## Ligand-loss yield of a slowing electron

A photoelectron released in a metal-oxide resist loses energy along its path and can detach organic ligands from the metal. The problems below derive the mean number of ligands lost per electron and apply it to a model film of butyltin-oxo cages, in which one loss is the cleavage of one tin–carbon bond with release of the butyl group.

**Conventions.** The path length $s$ is measured along the trajectory, bends included. The stopping power $S(E)=-\mathrm dE/\mathrm ds$ is positive and counts all energy losses of the electron. The number density of ligands is $n$, and $\sigma(E)$ is the loss cross section per ligand, with $\sigma=0$ below the threshold $E_{\text{th}}$. The yield $Y$ counts losses caused by the slowing electron itself; those caused by its secondary electrons are not included.

### Problem 1. From path length to energy

An electron starts with energy $E_0>E_{\text{th}}$. It slows continuously, so that its energy is a definite function $E(s)$, and $S$ is continuous and positive for $E_{\text{th}}\le E\le E_0$. The density $n$ is uniform and is not changed by the losses. Express the mean number of losses as an integral over energy.

**Solution.** On a path element $\mathrm ds$ the electron meets $n\sigma\,\mathrm ds$ ligands within the cross section, so the mean number of losses on this element is

$$\mathrm dY=n\,\sigma(E(s))\,\mathrm ds .$$

Let $R$ be the path length at which the energy has fallen to $E_{\text{th}}$. Beyond it $\sigma=0$, and therefore

$$Y=n\int_0^R\sigma(E(s))\,\mathrm ds .$$

Since $S>0$, the energy falls strictly with $s$ and can replace $s$ as the variable of integration. With $\mathrm ds=-\mathrm dE/S(E)$, the limits $s=0$ and $s=R$ become $E_0$ and $E_{\text{th}}$. The minus sign reverses their order:

$$\boxed{Y=n\int_{E_{\text{th}}}^{E_0}\frac{\sigma(E)}{S(E)}\,\mathrm dE}$$

The unit of $n\sigma$ is an inverse length and that of $\mathrm dE/S$ is a length, so $Y$ is a pure number. The same substitution without the factor $n\sigma$ gives the path length to threshold,

$$R=\int_{E_{\text{th}}}^{E_0}\frac{\mathrm dE}{S(E)} .$$

### Problem 2. Constant cross section and power-law stopping

Let $\sigma$ be constant above threshold, and let

$$S(E)=S_0\left(\frac{E}{E_0}\right)^q,\qquad q\neq1,$$

so that $S_0$ is the stopping power at the starting energy. Find $Y$, $R$ and $E(s)$.

**Solution.** Set $x=E/E_0$ and $\varepsilon=E_{\text{th}}/E_0$. Then $\mathrm dE=E_0\,\mathrm dx$, and

$$Y=\frac{n\sigma E_0}{S_0}\int_\varepsilon^1x^{-q}\,\mathrm dx .$$

An antiderivative of $x^{-q}$ is $x^{1-q}/(1-q)$. Hence

$$\boxed{Y=\frac{n\sigma E_0}{S_0}\,K_q(\varepsilon),\qquad K_q(\varepsilon)=\frac{1-\varepsilon^{1-q}}{1-q}}$$

The path length is the same integral without $n\sigma$:

$$R=\frac{E_0}{S_0}K_q(\varepsilon),\qquad Y=n\sigma R .$$

For a constant cross section, the yield is thus the number of ligands in a tube of cross section $\sigma$ and length $R$.

To find the energy along the path, stop the integral at $x$ instead of $\varepsilon$. This gives $S_0s/E_0=(1-x^{1-q})/(1-q)$, and solving for $x$ yields

$$E(s)=E_0\left[1-(1-q)\frac{S_0s}{E_0}\right]^{1/(1-q)},\qquad 0\le s\le R .$$

### Problem 3. The exponent $q=1$ and the role of $q$

Find the yield for $q=1$. Then determine how $K_q(\varepsilon)$ depends on $q$ at fixed $\varepsilon$, and what happens to it as $\varepsilon\to0$.

**Solution.** For $q=1$ the integrand is $1/x$, so

$$K_1(\varepsilon)=\int_\varepsilon^1\frac{\mathrm dx}{x}=\ln\frac1\varepsilon,\qquad Y=\frac{n\sigma E_0}{S_0}\ln\frac{E_0}{E_{\text{th}}} .$$

The formula of Problem 2 joins on to this value. With $\delta=1-q$,

$$\frac{1-\varepsilon^{\delta}}{\delta}=\frac{1-e^{\delta\ln\varepsilon}}{\delta}\;\longrightarrow\;-\ln\varepsilon\qquad(\delta\to0).$$

For $0<x<1$ the integrand $x^{-q}$ grows with $q$. At fixed $S_0$, $E_0$ and $E_{\text{th}}$, the yield therefore grows with $q$: a larger exponent lowers the stopping power below $E_0$ and lengthens the path.

As $\varepsilon\to0$, $K_q$ tends to the finite value $1/(1-q)$ if $q<1$. If $q\ge1$, it grows without bound.

### Problem 4. Where on the energy scale the ligands are lost

Keep the premises of Problem 2. Find the energy $E_{1/2}$ above which half of the mean losses occur. Find also the change of $Y$ when the threshold is shifted, and compare the contributions of equal small energy intervals at the two ends of the range.

**Solution.** The losses that occur while the energy is above $E$ follow from the same integral with lower limit $E/E_0$. Their share of the total is

$$F(E)=\frac{1-(E/E_0)^{1-q}}{1-\varepsilon^{1-q}} .$$

Setting $F=1/2$ gives $(E_{1/2}/E_0)^{1-q}=(1+\varepsilon^{1-q})/2$, so

$$E_{1/2}=E_0\left(\frac{1+\varepsilon^{1-q}}{2}\right)^{1/(1-q)} .$$

The threshold enters $Y$ as the lower limit of integration. The derivative is minus the integrand at that limit:

$$\frac{\partial Y}{\partial E_{\text{th}}}=-\frac{n\sigma}{S(E_{\text{th}})}=-\frac{n\sigma}{S_0}\,\varepsilon^{-q} .$$

A higher threshold reduces the yield. An interval $\mathrm dE$ just above $E_{\text{th}}$ contributes $n\sigma\,\mathrm dE/S(E_{\text{th}})$, while an equal interval just below $E_0$ contributes $n\sigma\,\mathrm dE/S_0$. Their ratio is $\varepsilon^{-q}$, which exceeds 1 for $q>0$. The electron then spends more path length per unit of energy near the threshold.

### Problem 5. A cross section that opens gradually

Replace the step at threshold by

$$\sigma(E)=\sigma_\infty\left(1-\frac{E_{\text{th}}}{E}\right),\qquad E\ge E_{\text{th}},$$

and keep the power-law stopping with $q\ne0$ and $q\neq1$. Find the yield $Y_{\text g}$ and compare it with that of the step of height $\sigma_\infty$.

**Solution.** The energy integral of Problem 1 still applies, whereas the relation $Y=n\sigma R$ required a constant $\sigma$. In the variable $x$ the cross section is $\sigma_\infty(1-\varepsilon/x)$, so

$$Y_{\text g}=\frac{n\sigma_\infty E_0}{S_0}\left[\int_\varepsilon^1x^{-q}\,\mathrm dx-\varepsilon\int_\varepsilon^1x^{-q-1}\,\mathrm dx\right].$$

The second integral equals $(\varepsilon^{-q}-1)/q$. Therefore

$$Y_{\text g}=\frac{n\sigma_\infty E_0}{S_0}\left[\frac{1-\varepsilon^{1-q}}{1-q}-\frac{\varepsilon^{1-q}-\varepsilon}{q}\right].$$

The subtracted term is the integral of a positive function, so $Y_{\text g}$ is smaller than the step yield. The difference comes mostly from low energies when $q>0$, in the sense that its integrand $\varepsilon x^{-q-1}$ is largest at $x=\varepsilon$.

### Problem 6. Scatter of the number of losses

The yield is a mean. Suppose that the chance of a loss in $\mathrm ds$ is $n\sigma(E(s))\,\mathrm ds$, whatever losses came before, with the same function $E(s)$ for every electron. Find the probability $P_k$ that an electron causes $k$ losses, and the variance of $k$.

**Solution.** Use the accumulated mean

$$\mu(s)=n\int_0^s\sigma(E(s'))\,\mathrm ds'$$

as the variable. It runs from 0 to $Y$. During a step $\mathrm d\mu$, the state with $k$ losses is left with probability $\mathrm d\mu$ and is entered from $k-1$ with the same probability:

$$\frac{\mathrm dP_k}{\mathrm d\mu}=P_{k-1}-P_k,\qquad P_{-1}=0 .$$

Write $P_k=e^{-\mu}g_k$. The equation becomes $\mathrm dg_k/\mathrm d\mu=g_{k-1}$, with $g_0=1$ and $g_k(0)=0$ for $k\ge1$. Repeated integration gives $g_k=\mu^k/k!$. At the end of the path,

$$P_k=\frac{Y^k}{k!}\,e^{-Y},\qquad P_0=e^{-Y} .$$

For the variance, note that a loss raises $k^2$ by $2k+1$. Hence $\mathrm d\langle k^2\rangle/\mathrm d\mu=2\langle k\rangle+1=2\mu+1$, and $\langle k^2\rangle=\mu^2+\mu$. Subtracting $\langle k\rangle^2=\mu^2$ leaves the variance $\mu$. At the end of the path it equals $Y$, and the relative standard deviation of the number of losses per electron is $1/\sqrt Y$.

### Problem 7. An 80 eV photoelectron in a butyltin-oxo cage film

A photoelectron starts with $E_0=$ 80 eV in a model film. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| cage density | 0.4 nm⁻³ |
| butyl ligands per cage | 12 |
| loss cross section per ligand, $\sigma$ | 0.05 nm² |
| threshold, $E_{\text{th}}$ | 5 eV |
| stopping power at $E_0$, $S_0$ | 20 eV/nm |
| stopping exponent, $q$ | 0.5 |

Find the yield, the path length to threshold, the energy $E_{1/2}$ and the probability that the electron causes no loss. Examine the effect of the stopping exponent and of the threshold shape. Check that the energy needed for the losses is compatible with the stopping power.

**Solution.** *Yield.* The ligand density is the cage density times the number of ligands per cage, $n=$ 4.80 nm⁻³. The two factors of the yield are

- $n\sigma E_0/S_0=$ 0.960,
- $K_q(\varepsilon)=$ 1.50, with $\varepsilon=E_{\text{th}}/E_0=$ 0.0625.

Their product is the yield of the model film:

**$Y=$ 1.44 ligand losses per photoelectron.**

*Path length.* The electron reaches the threshold after $R=$ 6 nm. The straight distance between two points of a trajectory cannot exceed the path length between them. All losses counted in $Y$ therefore lie within this distance of the starting point.

*Energy scale.* Half of the mean losses occur above $E_{1/2}=$ 31.2 eV. An energy interval at the threshold contributes 4 times as much as an equal small interval at $E_0$. The slope $\partial Y/\partial E_{\text{th}}$ is −0.0480 per eV.

*Scatter.* Under the premises of Problem 6, the probability of no loss is $P_0=$ 0.237, and the standard deviation of the number of losses is 1.20.

*Stopping exponent and threshold shape.* The next table changes one premise at a time and keeps $S_0$, $E_0$, $E_{\text{th}}$ and $n$ fixed. In its last row $\sigma_\infty$ has the value assumed for $\sigma$.

| Stopping exponent | Cross section above threshold | Losses per electron |
|---|---|---|
| 0 | constant | 0.900 |
| 0.5 | constant | 1.44 |
| 1 | constant | 2.66 |
| 0.5 | gradual opening | 1.08 |

The first three rows increase with $q$, as shown in Problem 3. The last row lies below the second, as shown in Problem 5.

How much does the yield in each row of the table depend on the assumed threshold? The plot shows the losses per electron against $E_{\text{th}}$, with $E_0=$ 80 eV, $S_0=$ 20 eV/nm and the ligand density and cross section of the model film held fixed. All four curves fall as the threshold rises, most steeply for $q=1$, and the curve for gradual opening drops below the one for $q=0$ near 8.9 eV.

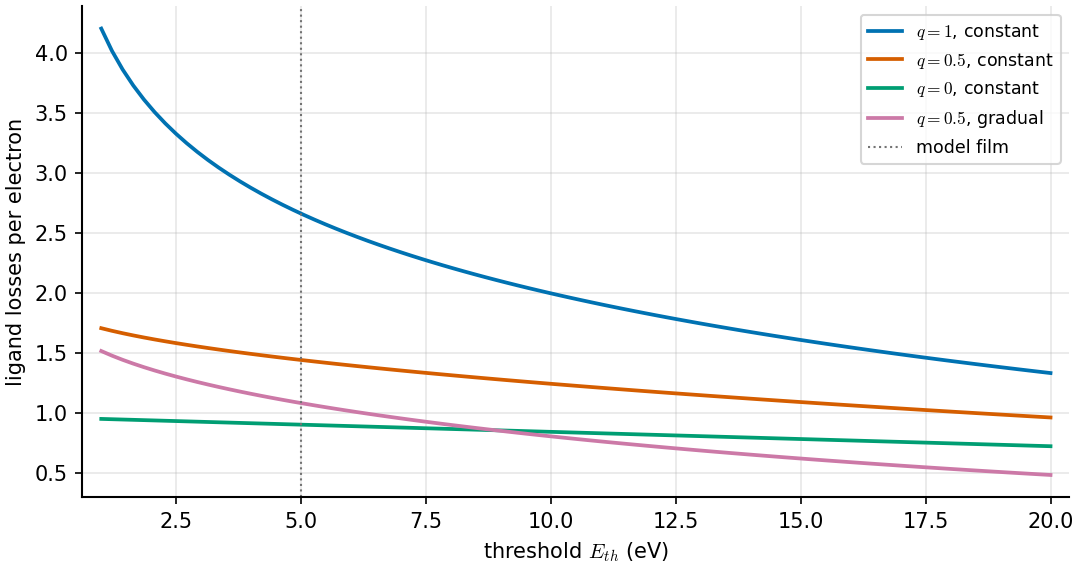

*Energy check.* Suppose that each loss takes the energy $E_{\text{th}}$ from the electron. The losses then contribute $n\sigma E_{\text{th}}$ to the stopping power, and this part must not exceed the whole at any energy in the range. Since $q>0$, the whole is smallest at the threshold, which gives the condition

$$n\sigma E_{\text{th}}\le S_0\,\varepsilon^q .$$

The left side is 1.20 eV/nm and the right side is 5 eV/nm, so the condition is met. Over the whole path the losses take the energy $YE_{\text{th}}$ out of the $E_0-E_{\text{th}}$ given up by the electron, a share of 9.60 percent. The rest of the stopping power belongs to processes other than the losses counted in $Y$.